Centrifugal distortion dipole and forbidden rotational transitions

1. Conventions and statement

The axes x, y, z (indices a, b, c) are fixed in the molecule by the Eckart conditions. Their origin is the centre of mass, to which the dipole of an ion refers. The axes X, Y, Z (index A) are fixed in space, and λ_Aa are the direction cosines. The angular momentum J is measured in units of ħ, with projections k on z and M_J on Z. For any vector, v_± = v_x ± i v_y.

The rotational constant tensor is an energy, B^(bc) = (ħ²/2)(I⁻¹)_bc, with I the inertia tensor. Mode n has angular frequency ω_n, dimensionless coordinate q_n and potential ½ħω_n q_n². Components of a degenerate mode count separately. At equilibrium define

B_n^(bc) = ∂B^(bc)/∂q_n,  d_an = ∂μ_a/∂q_n.

To be shown: through the d_an, rotation induces the dipole

μ_a(eff) = Σ_bc Θ_a^(bc) J_b J_c,  Θ_a^(bc) = −Σ_n B_n^(bc) d_an/(ħω_n).  (1)

In Td and in D3h the tensor Θ has one independent constant. For D3h, with z the threefold axis and x a twofold axis,

μ_x = Θ(J_x² − J_y²),  μ_y = −Θ(J_xJ_y + J_yJ_x),  μ_z = 0,  (2)

that is, μ_± = Θ J_∓². This moment drives transitions with Δk = ±3, and its square grows as J⁴ at fixed |k|/J < 1.

Model of CH₃⁺. Assume a planar D3h ion of charge Q in a totally symmetric singlet electronic state. A central mass M binds three masses m at distance r and azimuths γ_j = 0, 2π/3, 4π/3. Then I_xx = I_yy = 3mr²/2 and I_zz = 3mr², so the rigid rotor has

E = B[J(J+1) − k²/2],  B = ħ²/(3mr²).  (3)

Write the in-plane displacement of outer atom j relative to the centre as a complex number, w_j = (ρ_j + iτ_j) exp(iγ_j), with radial part ρ_j and tangential part τ_j. The Eckart condition is Στ_j = 0. With assumed stretching and bending constants f_s and f_b,

V = ½f_s Σρ_j² + ½f_b Σ(τ_(j+1) − τ_j)² = ½f_s Σρ_j² + (3/2)f_b Στ_j².  (4)

The out-of-plane vibration is assumed stable. Each outer atom carries an assumed fixed charge e_H, and the centre carries Q − 3e_H. A fixed centre of mass displaces the central atom by −mΣw_j/(M + 3m), so

μ_+ = e* Σw_j,  e* = e_H − Qm/(M + 3m).  (5)

2. First derivation: contact transformation

Step 1. Hamiltonian. Expand B^(bc) to first order in q and omit the Coriolis terms:

H = H_v + H_r + H′,
H_v = Σ_n ½ħω_n(p_n² + q_n²),
H′ = Σ_n q_n R_n,  R_n = Σ_bc B_n^(bc) J_b J_c.

H_r is the rigid rotor, and [q_n, p_n] = i. The part of the space-fixed dipole linear in q is μ_A = Σ_an λ_Aa d_an q_n.

Step 2. Remove H′. Transform every operator O into exp(iW) O exp(−iW) = O + i[W, O] + …. Since i[p_n, H_v] = ħω_n q_n, the choice

W = −Σ_n p_n R_n/(ħω_n)

gives i[W, H_v] = −H′. The term i[W, H_r] remains. Its matrix elements have the magnitude of those of H′ times ΔE/(ħω_n), where ΔE is the energy difference of the two rotor states. Drop it under the premise |ΔE| ≪ ħω_n. To first order the transformed eigenstates are then products of oscillator and rigid-rotor states.

Step 3. Transform the dipole. R_n does not commute with λ_Aa. With [ , ]₊ the anticommutator,

[pR, qλ] = ½[p, q][R, λ]₊ + ½[p, q]₊[R, λ].

In the vibrational ground state q_n, [p_n, q_n]₊ and the products p_n q_n′ of different modes average to zero. The term with [p_n, q_n] = −i survives:

μ_A(eff) = −Σ_an d_an ½[λ_Aa, R_n]₊/(ħω_n) = Σ_a ½[λ_Aa, μ_a(eff)]₊.  (6)

Inserting R_n gives μ_a(eff) in the form (1).

Step 4. Count the constants. Θ is an invariant tensor of the point group. For the three groups below, it has one constant for each pairing of a species of μ with the same species among the six symmetrized products J_bJ_c.

Td: μ spans T₂; the products span A₁ + E + T₂; one constant.
D3h: μ spans E′ + A₂″; the products span 2A₁′ + E′ + E″; one constant.
C3v: μ spans A₁ + E; the products span 2A₁ + 2E; four constants.

In Td, with the twofold axes as x, y, z, μ_x = Θ(J_yJ_z + J_zJ_y) and cyclically. In D3h the pair (J_x² − J_y², −J_xJ_y − J_yJ_x) transforms as (x, y). This gives (2), with Θ = Θ_x^(xx) a sum over the E′ modes.

Step 5. Selection rule. Molecule-fixed components obey [J_a, J_b] = −iΣ_c ε_abc J_c and [J_a, λ_Ab] = −iΣ_c ε_abc λ_Ac. Hence J_− and λ_A− commute, and each raises k by one; J_+ and λ_A+ commute, and each lowers it. Equations (2) and (6) give

μ_A(eff) = (Θ/2)(λ_A+ J_+² + λ_A− J_−²),  so Δk = ±3.  (7)

C3v has this term too. Its other three terms, built from λ_Az J_z², λ_Az J_+J_− and λ_A± J_∓J_z, have Δk = 0.

The permutation-inversion group D3h(M) confirms (7). The cyclic permutation (123) acts as a rotation by 2π/3 about z and multiplies |J, k⟩ by exp(±2πik/3). The inversion E* acts as a rotation by π about z and multiplies it by (−1)^k. The dipole μ_A is invariant under (123) and odd under E*, so Δk must be an odd multiple of 3.

Step 6. Line strengths. Let S be the squared matrix element of (7), summed over A, M_J and M_J′, without nuclear spin weights. Acting on |J, k⟩, the operator J_−² gives |J, k+2⟩ with the squared coefficient

P(k) = (J − k)(J − k − 1)(J + k + 1)(J + k + 2).

By the Wigner–Eckart theorem λ_A− then contributes L = 2(2J+1)⟨J, k+2; 1, 1 | J′, k+3⟩², the bracket being a Clebsch–Gordan coefficient. For J ≥ 1,

S(J, k → J′, k+3) = Θ² P(k) L/4,  (8)

J′ = J + 1:  L = (J + k + 3)(J + k + 4)/(J + 1),
J′ = J:  L = (2J + 1)(J − k − 2)(J + k + 3)/[J(J + 1)],
J′ = J − 1:  L = (J − k − 2)(J − k − 3)/J.

For Δk = −3 replace k by −k. The three L add up to 2(2J+1). Summing S over all final states and dividing by 2J + 1 gives the mean squared moment

⟨μ²⟩ = ½Θ²[P(k) + P(−k)] = Θ²{[J(J+1) − k²]² − 2J(J+1) + 5k²}.  (9)

For k = 0 this is Θ²(J − 1)J(J + 1)(J + 2), which grows as J⁴. For |k| = J the quartic terms cancel and leave 2J(2J − 1)Θ².

Step 7. Θ of the model. The E′ displacements of x type are w_j = s + v exp(−iγ_j). The coordinate s shifts the outer triangle against the centre; v stretches it along x and compresses it along y. The kinetic energy is ½m_s(ds/dt)² + ½m_v(dv/dt)², with m_s = 3mM/(M + 3m) and m_v = 3m.

Here ρ_j = (s + v)cos γ_j and τ_j = −(s − v)sin γ_j. Equation (4) gives the force constant matrix

F_ss = F_vv = (3/2)(f_s + 3f_b),  F_sv = (3/2)(f_s − 3f_b).

To first order μ_x = 3e*s and B^(xx) = B(1 + 2v/r). Let (l_sn, l_vn) be the normalized eigenvectors of the mass-weighted F, with eigenvalues ω_n². Then

d_xn = 3e* l_sn √(ħ/(m_s ω_n)),  B_n^(xx) = (2B/r) l_vn √(ħ/(m_v ω_n)).  (10)

The sum in (1) contains the spectral form of the inverse matrix,

Σ_n l_sn l_vn/[ω_n² √(m_s m_v)] = (F⁻¹)_sv = −(f_s − 3f_b)/(18 f_s f_b).

Therefore Θ = −(6e*B/r)(F⁻¹)_sv, or

Θ = (e*B/r)[1/(3f_b) − 1/f_s].  (11)

Bending and stretching contribute with opposite signs and cancel at f_s = 3f_b.

3. Second derivation: force balance in the rotating frame

Step 1. Inertial forces. Treat J as a classical vector; the frame turns with angular velocity Ω = ħI⁻¹J. Let the displacements u_j from the equilibrium positions r_j follow the forces quasi-statically, so that their velocities and accelerations, and with them the Coriolis force, drop out. Evaluated at equilibrium, the inertial force on nucleus j is

g_j = −m_j Ω × (Ω × r_j) − m_j (dΩ/dt) × r_j.  (12)

The second term does no work on a vibration, because the Eckart condition is Σ m_j r_j × u_j = 0. The first term is the gradient of ½Σ m_j|Ω × r_j|² = ½Ω·IΩ.

Step 2. Balance. Take any set ξ of linear vibrational coordinates, with potential ½ξᵀFξ. Since ∂(I⁻¹) = −I⁻¹(∂I)I⁻¹, the generalized force is

G = ½Ω·(∂I/∂ξ)Ω = −Σ_bc (∂B^(bc)/∂ξ) J_b J_c.

The balance Fξ = G gives the distortion, and the dipole is (∂μ_a/∂ξ)ᵀξ. It is quadratic in J, with coefficients

Θ_a^(bc) = −(∂μ_a/∂ξ)ᵀ F⁻¹ (∂B^(bc)/∂ξ).  (13)

This expression is unchanged by a linear change of coordinates. For ξ = q the matrix F is diagonal with entries ħω_n, and (13) becomes (1).

Step 3. Symmetry by invariant polynomials. For an arbitrary polar vector ε, the scalar ε·μ is an invariant polynomial, linear in ε and quadratic in the axial vector J.

In Td the three twofold rotations leave the monomials ε_xJ_yJ_z, ε_yJ_zJ_x and ε_zJ_xJ_y. The threefold rotations make their coefficients equal, and the mirrors preserve their sum: one constant.

A threefold axis z with a mirror plane xz leaves

ε_zJ_z²,  ε_zJ_+J_−,  J_z Re(ε_+J_−),  Re(ε_+J_+²):

four constants for C3v. The horizontal mirror of D3h reverses ε_z, J_x and J_y, and removes the first three. The fourth gives (2).

Step 4. The model without normal modes. Write Ω_+ = Ω_⊥ exp(iβ). Euler's equations for the planar top are

dΩ_x/dt = −Ω_yΩ_z,  dΩ_y/dt = Ω_xΩ_z,  dΩ_z/dt = 0.

With them the z components of the two terms in (12) cancel. The ion stays planar, and μ_z = 0. With g = mrΩ_⊥²/2, the in-plane forces on outer atom j are

radial:  mrΩ_z² + g − g cos 2(γ_j − β),
tangential:  g sin 2(γ_j − β).

The central atom feels no inertial force. The total force and torque vanish, so these forces act directly on ρ_j and τ_j. By (4), ρ_j is the radial force divided by f_s, and τ_j is the tangential force divided by 3f_b.

The part of ρ_j common to all three atoms cancels in Σw_j. For the rest use exp(3iγ_j) = 1:

Σ_j exp(iγ_j) cos 2(γ_j − β) = iΣ_j exp(iγ_j) sin 2(γ_j − β) = (3/2)exp(−2iβ).

Equation (5) becomes

μ_+ = (3/4)e* m r [1/(3f_b) − 1/f_s] Ω_−².

Inserting Ω_− = 2ħJ_−/(3mr²) gives μ_+ = ΘJ_−², with Θ as in (11).

Step 5. Motion of the dipole in space. Put Z along J and use z-y-z Euler angles φ, θ, χ. Then k = J cos θ and J_+ = −J sin θ exp(−iχ). By (2),

μ_+ = μ₀ exp(2iχ),  μ₀ = ΘJ² sin²θ,  μ² = Θ²(J² − k²)².  (14)

The squared moment grows as J⁴ at fixed θ and equals the quartic part of (9). Rotation to the space axes adds one more factor exp(iχ), then tilts by θ and turns by φ:

μ_Z = −μ₀ sin θ cos 3χ,
μ_X + iμ_Y = ½μ₀ exp(iφ)[(1 + cos θ)exp(3iχ) − (1 − cos θ)exp(−3iχ)].

The angles φ and χ are conjugate to J and k and advance uniformly in time. By the correspondence principle, a Fourier component exp[i(ΔJ φ + Δk χ)] of the dipole vector belongs to the transition (ΔJ, Δk), and its squared amplitude is S/(2J+1) at large quantum numbers. The components present have Δk = ±3 and ΔJ = 0, ±1. For Δk = +3,

ΔJ = ±1:  S/(2J+1) = μ₀²(1 ± cos θ)²/8,
ΔJ = 0:  S/(2J+1) = μ₀² sin²θ/4.  (15)

These are the leading terms of (8) for J → ∞ at fixed k/J = cos θ.

The ratio k/J, treated as continuous, is varied in the plot, which compares the Δk = +3 strengths (8) at J = 30 with their classical limits (15), both as S/[(2J+1)Θ²J⁴]. Classically the ΔJ = 0 branch peaks at k = 0 and the ΔJ = ±1 branches at k/J = ±1/3, and all three vanish for rotation about the threefold axis. At finite J the branches keep nearly these shapes but shift toward lower k, and the ΔJ = +1 peak stands higher than the ΔJ = −1 peak.

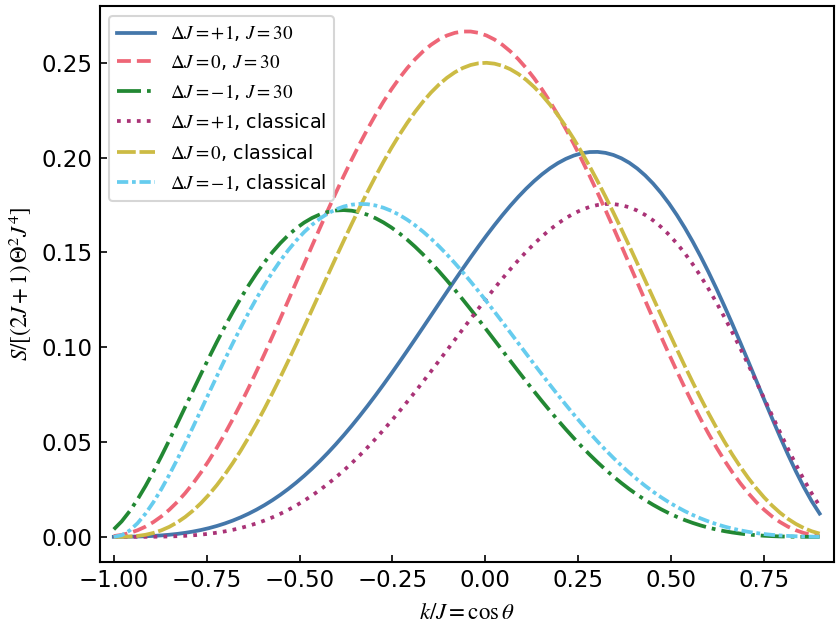

4. Numbers for the model

Take m = 1.008 amu, M = 12 amu and Q = +e. Assume r = 1.1 Å, f_s = 550 N/m, f_b = 30 N/m and e_H = 0.2 e. The results are those of the model: B/hc = 9.21 cm⁻¹ and e* = 0.133 e.

With the sign of q_n chosen so that d_xn > 0, equations (10) and (1) give:

| E′ mode | ħω_n/hc (cm⁻¹) | d_xn (D) | B_n^(xx)/hc (cm⁻¹) | term of Θ (D) |
|---|---|---|---|---|
| lower | 1296 | 0.129 | −1.18 | 1.18 × 10⁻⁴ |
| upper | 3233 | 0.0956 | 0.640 | −1.89 × 10⁻⁵ |

The terms add up to 9.87 × 10⁻⁵ D. The force balance, through (11), gives Θ = 9.87 × 10⁻⁵ D.

By (3), the line (J, k = −1) → (J + 1, k = 2) lies at the energy B(2J + ½). Its partner (J, 1) → (J + 1, −2) has the same energy and strength. Equations (8) and (9) give:

| J | line position (cm⁻¹) | S (D²) | √⟨μ²⟩ of the lower level (D) |
|---|---|---|---|
| 1 | 23.0 | 5.85 × 10⁻⁸ | 1.40 × 10⁻⁴ |
| 5 | 96.7 | 2.05 × 10⁻⁵ | 0.00277 |
| 10 | 189 | 4.18 × 10⁻⁴ | 0.0107 |

5. What each route assumes

Both routes assume one nondegenerate Born–Oppenheimer state, no electron spin coupling, and small displacements about one equilibrium structure. The potential is harmonic, and the dipole and the rotational constant tensor are linear in the displacements. Both treat the moment that arises from the d_an; the effects of a permanent moment, which C3v allows and Td and D3h forbid, are outside (1). Equation (11) needs in addition the force field (4) and the fixed charges (5).

The contact transformation assumes the vibrational ground state and first order in H′. It omits the Coriolis terms and takes |ΔE| ≪ ħω_n for the rotor states that H′ connects. It needs the normal modes but no large quantum numbers. It fixes the operator order in (6) and yields the strengths (8) at finite J.

The force balance assumes classical rotation that is slow compared with every ω_n, and lets the distortion follow the inertial forces quasi-statically. It needs F⁻¹ but no normal modes. Its components of J commute, so it determines Θ and leaves the operator order open. The step to line strengths uses the correspondence principle and requires J − |k| ≫ 1.